\section*{Optical phonon limited saturation velocity of graphene}

\subsection*{Statement}

Let a graphene sheet carry $n$ conduction electrons per unit area, with Fermi velocity $v_F$, and let the electrons emit optical phonons of energy $\hbar\omega$. In the driven state the electrons moving with the force fill a half-disc of wave vectors, and those moving against it fill a smaller half-disc. If the edge energies of the two half-discs differ by $\hbar\omega$, the drift velocity is
\begin{equation}
v_{\mathrm{sat}}=\frac{2\omega}{\pi\sqrt{\pi n}}\,
\sqrt{1-\frac{\omega^{2}}{4\pi n v_F^{2}}},
\qquad n\ge n_0=\frac{\omega^{2}}{2\pi v_F^{2}} .
\label{eq:main}
\end{equation}
This is the largest drift velocity that a half-disc state of density $n$ can have while every phonon emission is blocked by the Pauli principle. The lattice temperature is taken in the limit $T\to0$. For $0<n<n_0$ the phonon sets no limit within this family of states, and the largest drift velocity is $2v_F/\pi$.

\subsection*{Conventions and premises}

Energies are measured from the Dirac point. Wave vectors $\mathbf k$ are measured from the centre of their valley, with $k=|\mathbf k|$ and polar angle $\theta$ counted from the $x$ axis. The force on an electron points along $+x$, so the electric field points along $-x$. ``Forward'' means $k_x>0$ and ``backward'' means $k_x<0$. The drift velocity is the mean of the $x$ component of the electron velocity over the conduction electrons.

\begin{enumerate}
\item \textbf{Bands.} The conduction band is $E=\hbar v_Fk$ in each valley. Two spins and two valleys give the degeneracy $g=4$. The valence band is full.

\item \textbf{Half-disc states.} In each valley and for each spin, the forward states are occupied for $k\le k_+$ and the backward states for $k\le k_-$, with $k_+\ge k_-\ge0$. All other conduction states are empty. The edge energies are
\begin{equation}
E_+=\hbar v_Fk_+,\qquad E_-=\hbar v_Fk_- .
\label{eq:edges}
\end{equation}

\item \textbf{Phonons.} One dispersionless optical branch of energy $\hbar\omega$ couples to the electrons. It is taken to connect any two electron states whose energies differ by $\hbar\omega$. The occupation of a phonon mode is
\begin{equation}
N=\frac{1}{\exp(\hbar\omega/k_BT)-1}\;\longrightarrow\;0
\qquad (T\to0).
\label{eq:bose}
\end{equation}
Absorption rates are proportional to $N$ and vanish in this limit. Emission rates are proportional to $N+1$ and remain.

\item \textbf{Saturation.} The force drives the two edges apart at fixed $n$. An emission channel that opens is taken to return electrons to the backward side at once. The saturated state is therefore the half-disc state at the border between blocked and open emission, and $v_{\mathrm{sat}}$ is its drift velocity.
\end{enumerate}

The proof finds this border, expresses density and drift velocity through $k_+$ and $k_-$, and then eliminates both wave vectors. A monotonicity argument shows that the border state has the largest velocity among the blocked states.

\subsection*{Step 1: when emission is blocked}

\textbf{Claim.} Every phonon emission is blocked if and only if
\begin{equation}
E_+-E_-\le\hbar\omega .
\label{eq:block}
\end{equation}

An emission moves an electron from an occupied state of energy $E$ to an empty state of energy $E-\hbar\omega$. The possible initial states are taken in turn.

\emph{Valence electrons.} The final state lies lower in the valence band, which is full. The emission is blocked.

\emph{Conduction electrons with $E<\hbar\omega$.} The final energy is negative, so the final state lies in the full valence band. The emission is blocked.

\emph{Backward electrons with $E\ge\hbar\omega$.} Here $E\le E_-$, so the final energy is below $E_-$ and hence also below $E_+$. Conduction states of that energy are occupied in both half-discs. The emission is blocked.

\emph{Forward electrons with $E\ge\hbar\omega$.} Here $E\le E_+$. A forward final state has energy below $E_+$ and is occupied. A backward final state is occupied if and only if $E-\hbar\omega\le E_-$.

If (\ref{eq:block}) holds, then $E-\hbar\omega\le E_+-\hbar\omega\le E_-$ for every forward electron, and the last case is blocked as well. If (\ref{eq:block}) fails, forward electrons with
\begin{equation}
E_-+\hbar\omega<E\le E_+
\end{equation}
exist. Their final energies exceed $E_-\ge0$, so empty backward conduction states are available to them and emission is open. This proves the claim.

With (\ref{eq:edges}), condition (\ref{eq:block}) reads
\begin{equation}
\delta\equiv k_+-k_-\le\frac{\omega}{v_F},
\label{eq:deltamax}
\end{equation}
and equality marks the border.

\subsection*{Step 2: density}

Per unit area, a region of $\mathbf k$ space holds $g/(4\pi^2)=1/\pi^2$ electrons per unit of $\mathbf k$-space area, counting both spins and both valleys. In polar coordinates the area element is $k\,dk\,d\theta$. The forward half-disc covers $-\pi/2<\theta<\pi/2$ and the backward one covers $\pi/2<\theta<3\pi/2$, so
\begin{equation}
n=\frac{1}{\pi^2}\left[
\int_{-\pi/2}^{\pi/2}\!d\theta\int_0^{k_+}\!k\,dk+
\int_{\pi/2}^{3\pi/2}\!d\theta\int_0^{k_-}\!k\,dk\right].
\end{equation}
Each angular integral equals $\pi$, and the radial integrals equal $k_\pm^2/2$. Hence
\begin{equation}
n=\frac{k_+^2+k_-^2}{2\pi}.
\label{eq:density}
\end{equation}
For $k_+=k_-=k_F$ this gives $k_F=\sqrt{\pi n}$, the Fermi wave vector of the undriven sheet.

\subsection*{Step 3: drift velocity}

The velocity of a conduction electron is the gradient of its energy,
\begin{equation}
\mathbf v=\frac1\hbar\nabla_{\mathbf k}E=v_F\,\frac{\mathbf k}{k},
\qquad v_x=v_F\cos\theta .
\end{equation}
Its magnitude is $v_F$ for every occupied state with $k>0$. A drift therefore arises from the distribution of directions, not from a change of speed. The full valence band carries no current, because its states at $\mathbf k$ and $-\mathbf k$ have opposite velocities and cancel in pairs.

Let $u$ denote the drift velocity of a general half-disc state. The electron flux per unit width is
\begin{equation}
nu=\frac{v_F}{\pi^2}\left[
\int_{-\pi/2}^{\pi/2}\!\cos\theta\,d\theta\int_0^{k_+}\!k\,dk+
\int_{\pi/2}^{3\pi/2}\!\cos\theta\,d\theta\int_0^{k_-}\!k\,dk\right].
\end{equation}
The first angular integral equals two and the second minus two. With the radial integrals $k_\pm^2/2$ this becomes
\begin{equation}
nu=\frac{v_F}{\pi^2}\left(k_+^2-k_-^2\right).
\label{eq:flux}
\end{equation}

\subsection*{Step 4: velocity at fixed density}

Introduce the mean edge wave vector $q=(k_++k_-)/2$ beside the difference $\delta$. Then
\begin{equation}
k_\pm=q\pm\frac{\delta}{2},\qquad
k_+^2+k_-^2=2q^2+\frac{\delta^2}{2},\qquad
k_+^2-k_-^2=2q\delta .
\label{eq:kd}
\end{equation}
Inserting the sum of squares in (\ref{eq:density}) gives $\pi n=q^2+\delta^2/4$. Since $q\ge0$, the positive root applies:
\begin{equation}
q=\sqrt{\pi n-\frac{\delta^2}{4}} .
\label{eq:K}
\end{equation}
Inserting the difference of squares in (\ref{eq:flux}) and dividing by $n$ gives
\begin{equation}
u(\delta)=\frac{2v_F}{\pi^2n}\,\delta\,
\sqrt{\pi n-\frac{\delta^2}{4}} .
\label{eq:u}
\end{equation}

The backward edge must satisfy $k_-=q-\delta/2\ge0$. Squaring $q\ge\delta/2$, where both sides are nonnegative, and using (\ref{eq:K}) gives
\begin{equation}
\pi n-\frac{\delta^2}{4}\ge\frac{\delta^2}{4}
\quad\Longleftrightarrow\quad
\delta\le\sqrt{2\pi n}.
\label{eq:domain}
\end{equation}
At the upper end of this interval the backward half-disc is empty.

The velocity increases throughout the interval. Because $u\ge0$, it suffices to examine $u^2$, which is a positive constant times $\delta^2(\pi n-\delta^2/4)$. The derivative is
\begin{equation}
\frac{d}{d\delta}\left[\delta^2\left(\pi n-\frac{\delta^2}{4}\right)\right]
=\delta\left(2\pi n-\delta^2\right),
\label{eq:mono}
\end{equation}
which is positive for $0<\delta<\sqrt{2\pi n}$. A larger separation of the edges thus means a larger drift velocity at the same density.

\subsection*{Step 5: the saturated state}

Two upper limits act on $\delta$. Blocked emission requires (\ref{eq:deltamax}), and a nonnegative backward radius requires (\ref{eq:domain}). By (\ref{eq:mono}) the largest velocity among blocked states occurs at
\begin{equation}
\delta=\min\left(\frac{\omega}{v_F},\sqrt{2\pi n}\right).
\end{equation}

\emph{Phonon limit.} The first entry is the smaller one, or equal to the second, when
\begin{equation}
\frac{\omega^2}{v_F^2}\le2\pi n
\quad\Longleftrightarrow\quad
n\ge\frac{\omega^2}{2\pi v_F^2}=n_0 .
\end{equation}
Setting $\delta=\omega/v_F$ in (\ref{eq:u}) gives
\begin{equation}
v_{\mathrm{sat}}=\frac{2\omega}{\pi^2n}
\sqrt{\pi n-\frac{\omega^2}{4v_F^2}}
=\frac{2\omega\sqrt{\pi n}}{\pi^2n}
\sqrt{1-\frac{\omega^2}{4\pi n v_F^2}} .
\end{equation}
Since $\sqrt{\pi n}/(\pi n)=1/\sqrt{\pi n}$, the prefactor equals $2\omega/(\pi\sqrt{\pi n})$. This is (\ref{eq:main}).

\emph{Low density.} For $0<n<n_0$ the second entry is the smaller one. The backward half-disc empties before the edge difference reaches $\hbar\omega$, and every half-disc state of that density is blocked. Setting $\delta=\sqrt{2\pi n}$ in (\ref{eq:u}) gives
\begin{equation}
u_{\max}=\frac{2v_F}{\pi^2n}\sqrt{2\pi n}\,\sqrt{\frac{\pi n}{2}}
=\frac{2v_F}{\pi}.
\label{eq:low}
\end{equation}
This is the mean of $v_F\cos\theta$ over the forward half-circle. The proof of the statement is complete.

\subsection*{Consequences}

\textbf{Reduced form.} Let $\nu=n/n_0\ge1$. Then $\omega^2/(4\pi n v_F^2)=1/(2\nu)$ and $\omega/\sqrt{\pi n}=v_F\sqrt{2/\nu}$, so
\begin{equation}
v_{\mathrm{sat}}=\frac{2v_F}{\pi}\,\frac{\sqrt{2\nu-1}}{\nu}.
\label{eq:reduced}
\end{equation}
At $\nu=1$ this equals $2v_F/\pi$ and joins (\ref{eq:low}) continuously. The square of the last fraction has the derivative
\begin{equation}
\frac{d}{d\nu}\,\frac{2\nu-1}{\nu^2}=\frac{2(1-\nu)}{\nu^3},
\end{equation}
which is negative for $\nu>1$. The saturation velocity therefore falls as the density rises above $n_0$.

\textbf{Saturated current.} With the elementary charge $e$, the magnitude of the current per unit width is
\begin{equation}
J_{\mathrm{sat}}=e\,n\,v_{\mathrm{sat}}
=\frac{2e\,v_Fn_0}{\pi}\sqrt{2\nu-1}.
\label{eq:current}
\end{equation}
It rises with density although the velocity falls: the added carriers outweigh the loss of mean velocity.

\textbf{High density.} As $n\to\infty$ the second root in (\ref{eq:main}) tends to 1, and
\begin{equation}
\sqrt n\;v_{\mathrm{sat}}\longrightarrow\frac{2\omega}{\pi^{3/2}} .
\end{equation}
The Fermi velocity drops out of this limit. By (\ref{eq:flux}) and (\ref{eq:kd}) the flux is proportional to $v_F\delta q$. The product $v_F\delta=\omega$ is fixed by the phonon, and $q/\sqrt{\pi n}$ tends to 1.

\textbf{Sensitivity.} Define
\begin{equation}
x=\frac{\omega^2}{4\pi n v_F^2}=\frac{1}{2\nu},\qquad 0<x\le\frac12 .
\end{equation}
Taking the logarithm of (\ref{eq:main}) and differentiating gives, for $n>n_0$,
\begin{equation}
\frac{\partial\ln v_{\mathrm{sat}}}{\partial\ln v_F}=\frac{x}{1-x},
\qquad
\frac{\partial\ln v_{\mathrm{sat}}}{\partial\ln\omega}=\frac{1-2x}{1-x},
\qquad
\frac{\partial\ln v_{\mathrm{sat}}}{\partial\ln n}=-\frac{1-2x}{2(1-x)} .
\label{eq:sens}
\end{equation}
In each derivative the other two of $v_F$, $\omega$ and $n$ are held fixed. The first expression follows from $\partial x/\partial\ln v_F=-2x$. The other two follow from $\partial x/\partial\ln\omega=2x$ and $\partial x/\partial\ln n=-x$, together with the exponents $1$ and $-1/2$ of the prefactor.

\subsection*{Numerical illustration: a suspended sheet}

Consider a model of suspended graphene with an intrinsic phonon energy of 160 meV and an electron density of 10¹³ cm$^{-2}$. The sheet has no substrate, so no substrate phonon enters the model. The Fermi velocity is an assumed parameter, $v_F=$ 10⁶ m/s. The lattice temperature is taken in the limit $T\to0$.

\emph{Range.} The phonon energy corresponds to $\omega=$ 2.43 × 10¹⁴ s$^{-1}$. The threshold density is $n_0=$ 9.40 × 10¹¹ cm$^{-2}$. The given density is larger, with $\nu=$ 10.6, so (\ref{eq:main}) applies.

\emph{Velocity.} The prefactor $2\omega/(\pi\sqrt{\pi n})$ is 2.76 × 10⁵ m/s. With $x=$ 0.0470, the root $\sqrt{1-x}$ is 0.976. Their product is
\begin{center}
$v_{\mathrm{sat}}=$ 2.70 × 10⁵ m/s,
\end{center}
which is 0.270 of the assumed Fermi velocity.

The largest drift velocity of the blocked half-disc states stays level up to $n_0$ and falls at higher densities, where the prefactor alone lies above it and approaches it. Both are plotted against the electron density in units of $v_F$, with the phonon energy fixed at 160 meV and $v_F$ at 10⁶ m/s.

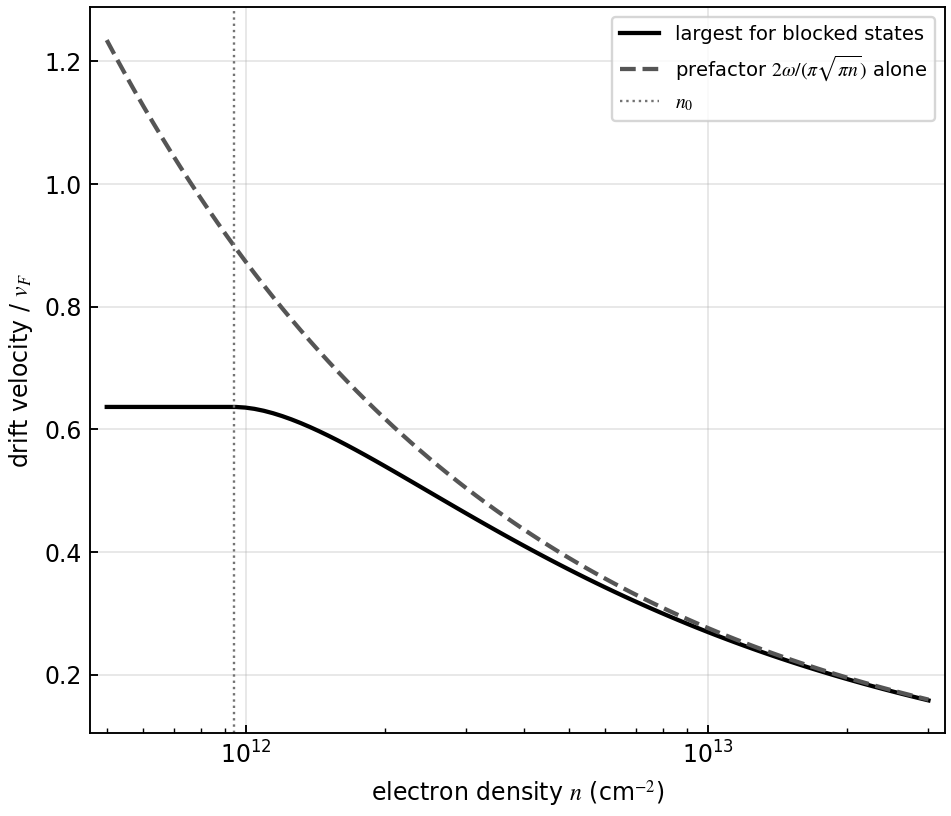

\emph{Occupied states.} From (\ref{eq:K}) with $\delta=\omega/v_F$, the edge energies are $E_+=$ 440 meV and $E_-=$ 280 meV. Their difference is the phonon energy, as the border condition requires.

\emph{Current and sensitivity.} By (\ref{eq:current}) the saturated current per unit width is 4320 A/m. By (\ref{eq:sens}) the logarithmic sensitivity of $v_{\mathrm{sat}}$ to the assumed $v_F$ is 0.0493, and that to the phonon energy is 0.951. In this model the result therefore depends more strongly on the phonon energy than on the Fermi velocity.